## Appendix: Lens parameters inferred from the flat-field error of a Dyson relay

**Model and data.** A plano-convex lens (index $n$, radius $r$) and a concave mirror (radius $R$) share the centre $C$, which lies on the flat lens face. Light passes lens, mirror and lens again. Object and image lie at the flat face, and the gap and the image space have index 1.

The readings below are made for the exercise. They stand for a model relay with a calcium fluoride lens at 193 nm. Their standard errors are independent.

| Reading | Value | Error |
|---|---|---|
| Mirror radius $R$ | 310.0 mm | 0.1 mm |
| Distance $f$ from the convex vertex to the focus, for collimated light entering the flat face | 199.4 mm | 0.2 mm |
| Coefficient $a=\lim_{h\to0}s/h^2$ | 0.228 m$^{-1}$ | 0.003 m$^{-1}$ |

Here $s$ is the tangential focus shift in air at field height $h$, positive away from the lens.

**Problem.** Find $n$, $r$ and the mirror radius $R_0$ that flattens the field.

**Field curvature.** Let $z$ run from $C$ towards the mirror, and count angles from $+z$ towards $+y$. A ray leaving $(z,y)=(0,h)$ parallel to the axis keeps the product of index and distance from $C$, equal to $nh$, at every concentric surface. Its total turn is

$$\Theta=\pi-2\left[\arcsin\frac{nh}{r}-\arcsin\frac{h}{r}\right]+2\arcsin\frac{nh}{R}=\pi-nPh+O(h^3),$$

$$P=\frac{2(n-1)}{nr}-\frac{2}{R}.$$

This $P$ is the Petzval sum: each lens passage adds $(n-1)/(nr)$, the mirror adds $-2/R$, and the flat face adds zero.

A neighbouring ray from the same point, inclined by $\theta$ in the meridional plane, passes $C$ at distance $h\cos\theta$. This is stationary at $\theta=0$, so to first order the whole pencil turns about $C$ by the same $\Theta$. Its focus lies at $z=-h\sin(nPh)\simeq-nPh^2$. Refraction into air divides this distance by $n$, hence

$$s=Ph^2+O(h^4),\qquad a=P.$$

The sagittal focus stays in the face, because rotation about the line through $C$ and the object point maps the lens and mirror spheres onto themselves. To order $h^2$ both foci are therefore flat when $P=0$:

$$R_0=\frac{nr}{n-1}.$$

**Inversion.** Paraxial refraction at the convex surface gives $f=r/(n-1)$, so $R_0=r+f=nf$. With $a=2/R_0-2/R$,

$$R_0=\left(\frac1R+\frac a2\right)^{-1},\qquad n=\frac{R_0}{f},\qquad r=R_0-f.$$

**Errors.** Differentiation gives, to first order in the errors,

$$\sigma_{R_0}^2=\frac{R_0^4}{R^4}\sigma_R^2+\frac{R_0^4}{4}\sigma_a^2,$$

$$\frac{\sigma_n^2}{n^2}=\frac{\sigma_{R_0}^2}{R_0^2}+\frac{\sigma_f^2}{f^2},\qquad \sigma_r^2=\sigma_{R_0}^2+\sigma_f^2,$$

$$\operatorname{cov}(n,r)=\frac{\sigma_{R_0}^2}{f}+\frac{R_0\sigma_f^2}{f^2}.$$

**Result.**

| Parameter | Value | Error |
|---|---|---|
| $R_0$ | 299.42 mm | 0.16 mm |
| $n$ | 1.5016 | 0.0017 |
| $r$ | 100.02 mm | 0.26 mm |

The correlation coefficient of $n$ and $r$ is 0.98. The reading of $f$ contributes more to the error of $n$ than $R_0$ does, yet it does not enter $R_0$. The flattening mirror radius thus follows from $R$ and $a$ without separate knowledge of $n$ and $r$. The inferred index belongs to the model relay.

The two pairs of curves cross at a shallow angle and enclose a narrow region in which $n$ and $r$ rise together, as their strong positive correlation requires. Plotted is the lens radius against the index, from $r=R_0(n-1)/n$ and from $r=f(n-1)$, with $R_0$ = 299.42 mm and $f$ = 199.4 mm each shifted up and down by one standard error.

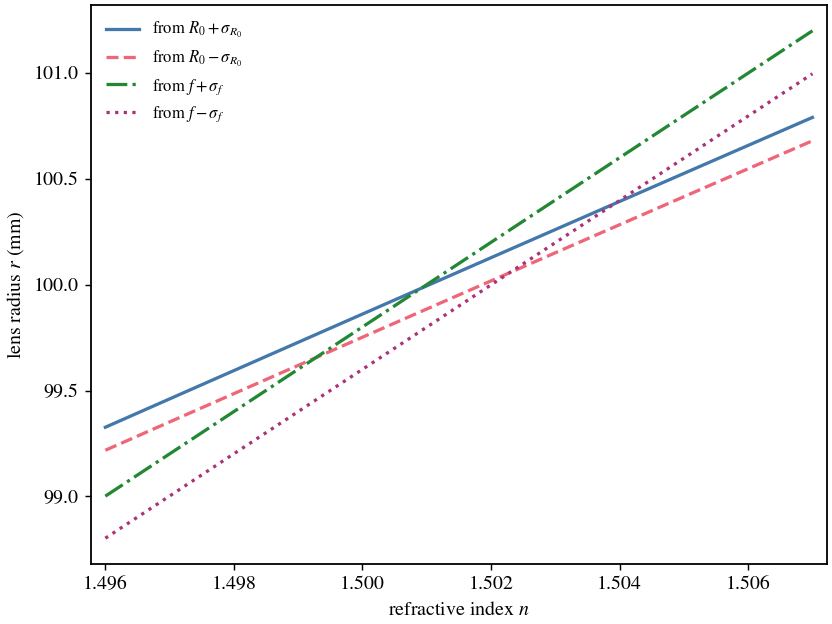

